## Critical-edge effort of alternately skewed inverters

A driver that must turn a power switch off quickly has one critical input edge. As this edge travels along a chain of inverters, it makes each output either rise or fall, and the two directions alternate. Each inverter therefore has one transistor that carries the critical transition and one that loads the preceding stage without helping that transition. Shrinking the second transistor lowers the effort of the critical edge and slows the opposite edge. Both effects follow from a switch-level model.

### Premises and conventions

1. **Transistors.** All transistors have the same channel length. A conducting n-channel transistor of width $w$ is a resistor $\rho/w$, and a conducting p-channel transistor of width $w$ is a resistor $\mu\rho/w$. The number $\mu>0$ is thus the ratio of n-channel to p-channel conductance at equal width. A transistor that is off carries no current.

2. **Capacitances.** Each transistor of width $w$ contributes $c_g w$ to the input node of its inverter and $c_d w$ to its output node. These capacitances are constant and connect to fixed potentials.

3. **Switching.** When the input of an inverter passes $V_{DD}/2$, one transistor turns off and the other turns on at that instant. This threshold is taken to be the same for all width ratios. Each output starts its transition from a supply rail.

4. **Delay.** The delay of a stage is the time from its input passing $V_{DD}/2$ to its output passing $V_{DD}/2$. By premise 3, the end of one stage's delay is the start of the next one's, so the stage delays along a chain add.

5. **Reference inverter.** Its n-channel width is $w$ and its p-channel width is $\mu w$. The pull-down resistance is $\rho/w$ and the pull-up resistance is $\mu\rho/(\mu w)=\rho/w$, so both edges have equal drive.

6. **Skew.** In a skewed inverter the critical transistor keeps its reference width. The non-critical one has $s$ times its reference width, with $0<s<1$.

### Delay of one stage

Let $R$ be the resistance of the conducting transistor, $C$ the total capacitance at the output, and $u=V/V_{DD}$ the normalised output voltage. For a falling output, current balance gives

$$
RC\,\frac{du}{dt}=-u .
$$

Separating variables and integrating from $u=1$ to $u=1/2$,

$$
t=RC\int_{1/2}^{1}\frac{du}{u}=RC\ln 2 .
$$

For a rising output the current is driven by the remaining voltage $V_{DD}-V$, so

$$
RC\,\frac{du}{dt}=1-u,\qquad
t=RC\int_0^{1/2}\frac{du}{1-u}=RC\ln 2 .
$$

The two directions have the same delay formula. They differ through the resistance $R$ of the transistor that conducts.

The reference inverter has input capacitance $c_g(1+\mu)w$. Its delay when loaded by an equal input capacitance, with its own output capacitance left out, defines the time unit

$$
\tau=\ln 2\;\frac{\rho}{w}\,c_g(1+\mu)w=\ln 2\;\rho c_g(1+\mu).
$$

The width cancels, so $\tau$ is the same for reference inverters of every size.

Now take any inverter with input capacitance $C_{\rm in}$, external load $C_{\rm out}$, and own output capacitance $C_{\rm par}$. For an edge with drive resistance $R$,

$$
t=\ln 2\;R\,(C_{\rm out}+C_{\rm par})=\tau\,(g h+p),
$$

where

$$
g=\frac{\ln 2\;R\,C_{\rm in}}{\tau},\qquad
h=\frac{C_{\rm out}}{C_{\rm in}},\qquad
p=\frac{\ln 2\;R\,C_{\rm par}}{\tau}.
$$

Here $g$ is the logical effort for the chosen edge, $h$ the electrical effort, and $p$ the parasitic delay in units of $\tau$. A reference inverter with the same resistance $R$ has input capacitance $\tau/(R\ln 2)$. Hence $g$ is also the ratio of the inverter's input capacitance to that of a reference inverter with equal drive on that edge.

For the reference inverter itself, $g=1$ and

$$
p=p_0=\frac{c_d(1+\mu)w}{c_g(1+\mu)w}=\frac{c_d}{c_g}.
$$

### Effort of the two skewed inverters

**Rising output critical.** The p-channel transistor is critical and has width $\mu w$. The n-channel transistor has width $sw$. Both gates are tied to the input, so

$$
R=\frac{\mu\rho}{\mu w}=\frac{\rho}{w},\qquad C_{\rm in}=c_g(\mu+s)w .
$$

Inserting these in the definition of $g$ gives

$$
g_r=\frac{\ln 2\;(\rho/w)\,c_g(\mu+s)w}{\ln 2\;\rho c_g(1+\mu)}
=\frac{\mu+s}{1+\mu}.
$$

**Falling output critical.** The n-channel transistor is critical and has width $w$. The p-channel transistor has width $s\mu w$. Therefore

$$
R=\frac{\rho}{w},\qquad C_{\rm in}=c_g(1+s\mu)w,\qquad
g_f=\frac{1+s\mu}{1+\mu}.
$$

In both inverters the total width fixes the output capacitance as well as the input capacitance: $C_{\rm par}=(c_d/c_g)C_{\rm in}$. The parasitic delays of the critical edges are consequently

$$
p_r=p_0g_r,\qquad p_f=p_0g_f .
$$

The two efforts differ by

$$
g_r-g_f=\frac{(\mu-1)(1-s)}{1+\mu}.
$$

For $\mu>1$ the rising-output stage has the larger effort, because its critical transistor is the wide p-channel one. A single stage therefore does not represent the chain, whereas a pair of successive stages does.

### Effort of a pair

The electrical efforts of two cascaded stages multiply to the ratio of the pair's load to its input capacitance, because the intermediate capacitance cancels. The product of the stage efforts $gh$ thus contains the product of the logical efforts,

$$
\boxed{\,G_2=g_rg_f=\frac{(\mu+s)(1+s\mu)}{(1+\mu)^2}\,}
$$

This is the critical-edge logical effort of the pair. At $s=1$ it equals 1, the value for two reference inverters. For $s<1$, subtraction from 1 gives

$$
\begin{aligned}
1-G_2&=\frac{(1+\mu)^2-(\mu+s)(1+s\mu)}{(1+\mu)^2}\\
&=\frac{1+\mu+\mu^2-s-s\mu^2-s^2\mu}{(1+\mu)^2}\\
&=\frac{(1-s)\,[\,1+\mu^2+\mu(1+s)\,]}{(1+\mu)^2}>0 .
\end{aligned}
$$

Skewing therefore lowers the critical effort for every $\mu>0$. The dependence on $s$ is monotonic, since

$$
\frac{\partial G_2}{\partial s}=\frac{1+\mu^2+2\mu s}{(1+\mu)^2}>0 .
$$

The lower bound is approached as the non-critical transistors vanish:

$$
\lim_{s\to0^+}G_2=\frac{\mu}{(1+\mu)^2}.
$$

Because $(1+\mu)^2-4\mu=(1-\mu)^2\ge0$, this limit is at most $1/4$, with equality at $\mu=1$.

### The opposite edge

Reversing the edge at the chain input reverses the transition at every node. Each stage then drives its output through its shrunken transistor. In the rising-output stage this is the n-channel transistor of width $sw$, with resistance $\rho/(sw)$. In the falling-output stage it is the p-channel transistor of width $s\mu w$, with resistance $\mu\rho/(s\mu w)=\rho/(sw)$. Both are $1/s$ times the critical resistance.

The capacitances do not depend on the direction of the edge. The efforts and parasitic delays of the opposite edge are therefore

$$
g'=\frac{g}{s},\qquad p'=\frac{p}{s},\qquad
t'=\tau(g'h+p')=\frac{t}{s}.
$$

Each stage is slower by the factor $1/s$ on the opposite edge than on the critical edge. Summing over the chain gives the total delay

$$
T'=\sum_i t_i'=\frac1s\sum_i t_i=\frac{T}{s}.
$$

The factor for the whole chain is again $1/s$, whatever the number of stages, because delays add. The logical effort of a pair, being a product, grows by $1/s^2$:

$$
G_2'=\frac{g_r}{s}\,\frac{g_f}{s}=\frac{G_2}{s^2}.
$$

These are comparisons with the critical edge of the same skewed chain. Comparison with an unskewed chain requires the sizing of both.

### Sizing the chain

Consider $N=2m$ stages without branches, consisting of $m$ pairs. Stage $i$ has input capacitance $C_i$ and drives $C_{i+1}$. The first input capacitance $C_1$ and the final load $C_{N+1}=C_L$ are fixed, and $H=C_L/C_1$. With stage efforts $f_i=g_iC_{i+1}/C_i$,

$$
\prod_{i=1}^{N}f_i=\Big(\prod_{i=1}^{N}g_i\Big)\frac{C_L}{C_1}=G_2^{\,m}H .
$$

This product does not depend on the intermediate sizes. The sum of the parasitic delays does not depend on them either. Since

$$
g_r+g_f=\frac{\mu+s+1+s\mu}{1+\mu}=\frac{(1+\mu)(1+s)}{1+\mu}=1+s ,
$$

that sum is $mp_0(1+s)$. The remaining task is to minimise $\sum f_i$ at fixed product. By the inequality between arithmetic and geometric means for positive numbers,

$$
\sum_{i=1}^{N}f_i\ \ge\ N\Big(\prod_{i=1}^{N} f_i\Big)^{1/N},
$$

with equality when all $f_i$ are equal. The common value is

$$
f=(G_2^{\,m}H)^{1/(2m)}=\sqrt{G_2}\,H^{1/(2m)} .
$$

It is attained by working back from the load with

$$
C_i=\frac{g_iC_{i+1}}{f}.
$$

After $N$ steps this recursion returns $G_2^{\,m}C_L/f^N=C_L/H=C_1$, as required. The minimum critical delay is

$$
T=\tau\left[\,2m\sqrt{G_2}\,H^{1/(2m)}+m p_0(1+s)\right].
$$

Setting $s=1$ gives the delay of the optimally sized unskewed chain with the same $N$, $C_1$ and $C_L$:

$$
T_0=\tau\left[\,2mH^{1/(2m)}+2mp_0\right].
$$

Skewing multiplies the effort term by $\sqrt{G_2}<1$ and the parasitic term by $(1+s)/2<1$. Hence $T<T_0$.

For the opposite edge of the skewed chain, $T'=T/s$ multiplies the two terms of $T_0$ by $\sqrt{G_2}/s$ and $(1+s)/(2s)$. The second factor exceeds 1 because $s<1$. The first does so as well, because

$$
\frac{g_r}{s}=\frac{1+\mu/s}{1+\mu}>1,\qquad
\frac{g_f}{s}=\frac{\mu+1/s}{1+\mu}>1 .
$$

Hence $T<T_0<T'$. Moreover, $g_r/s$, $g_f/s$ and $(1+s)/s$ all increase as $s$ decreases. A smaller $s$ therefore shortens the critical delay and lengthens the opposite one, and the tolerable delay of the opposite edge sets the choice of $s$.

### Illustration: fast turn-off driver

A model driver has four inverters, so $m=2$, and drives the gate of an n-channel power switch. The switch turns off when its gate falls. The last stage must therefore have a critical falling output. Counting back, the critical outputs of stages 1 to 4 are rising, falling, rising and falling, and the turn-off command is a falling edge at the driver input.

The given values are $\mu$ = 2.5, $s$ = 0.3, an input capacitance $C_1$ of 50 fF and a power-switch gate capacitance $C_L$ of 50 pF. The time unit $\tau$ = 10 ps and the reference parasitic delay $p_0$ = 1 are assumed parameters of the model.

The efforts of the two kinds of stage are

- rising output: $g_r$ = 0.800;
- falling output: $g_f$ = 0.500.

The pair has $G_2$ = 0.400, compared with 1 without skew and with the limit $\mu/(1+\mu)^2$ = 0.204 for vanishing $s$.

The capacitance ratio is $H$ = 1000. The optimum stage effort is

$$
f=\sqrt{G_2}\,H^{1/4},
$$

which evaluates to 3.56. Working back from the load with $C_i=g_iC_{i+1}/f$ gives the sizes below. The stage delays are $\tau(f+p_0g_i)$ for turn-off and $1/s$ times as long for turn-on.

| Stage | Critical output | p-to-n width ratio | Input capacitance (pF) | Turn-off delay (ps) | Turn-on delay (ps) |
|---|---|---|---|---|---|
| 1 | rising | 8.33 | 0.0500 | 43.6 | 145 |
| 2 | falling | 0.750 | 0.222 | 40.6 | 135 |
| 3 | rising | 8.33 | 1.58 | 43.6 | 145 |
| 4 | falling | 0.750 | 7.03 | 40.6 | 135 |

The width ratios are $\mu/s$ for the rising-output stages and $s\mu$ for the falling-output stages. The recursion returns the prescribed input capacitance at stage 1.

The total delays, measured up to the instant when the power-switch gate passes $V_{DD}/2$, are

- turn-off, skewed chain: $T$ = 168 ps;
- either edge, unskewed chain: $T_0$ = 265 ps;
- turn-on, skewed chain: $T'$ = 561 ps.

In this model the skew reduces the turn-off delay to 0.635 of its unskewed value. The turn-on delay becomes 2.12 times the unskewed value and $1/s$ = 3.33 times the turn-off delay of the same driver.

The plot below shows these three total delays against $s$ for the four-stage driver, resized at each $s$, with $\mu$ = 2.5, $H$ = 1000, $\tau$ = 10 ps and $p_0$ = 1 held fixed. The delays coincide at $s=1$; as $s$ decreases, the turn-off delay falls gradually, while the turn-on delay climbs ever more steeply.

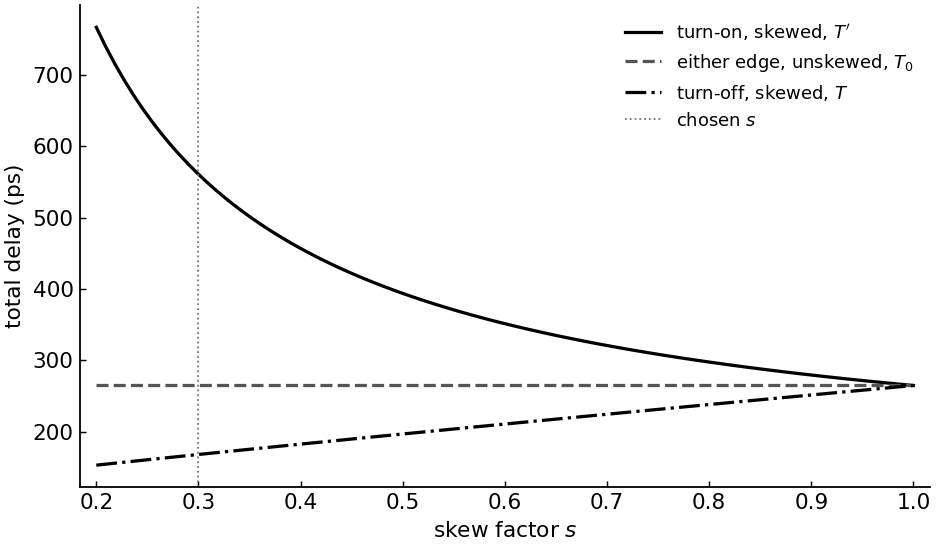

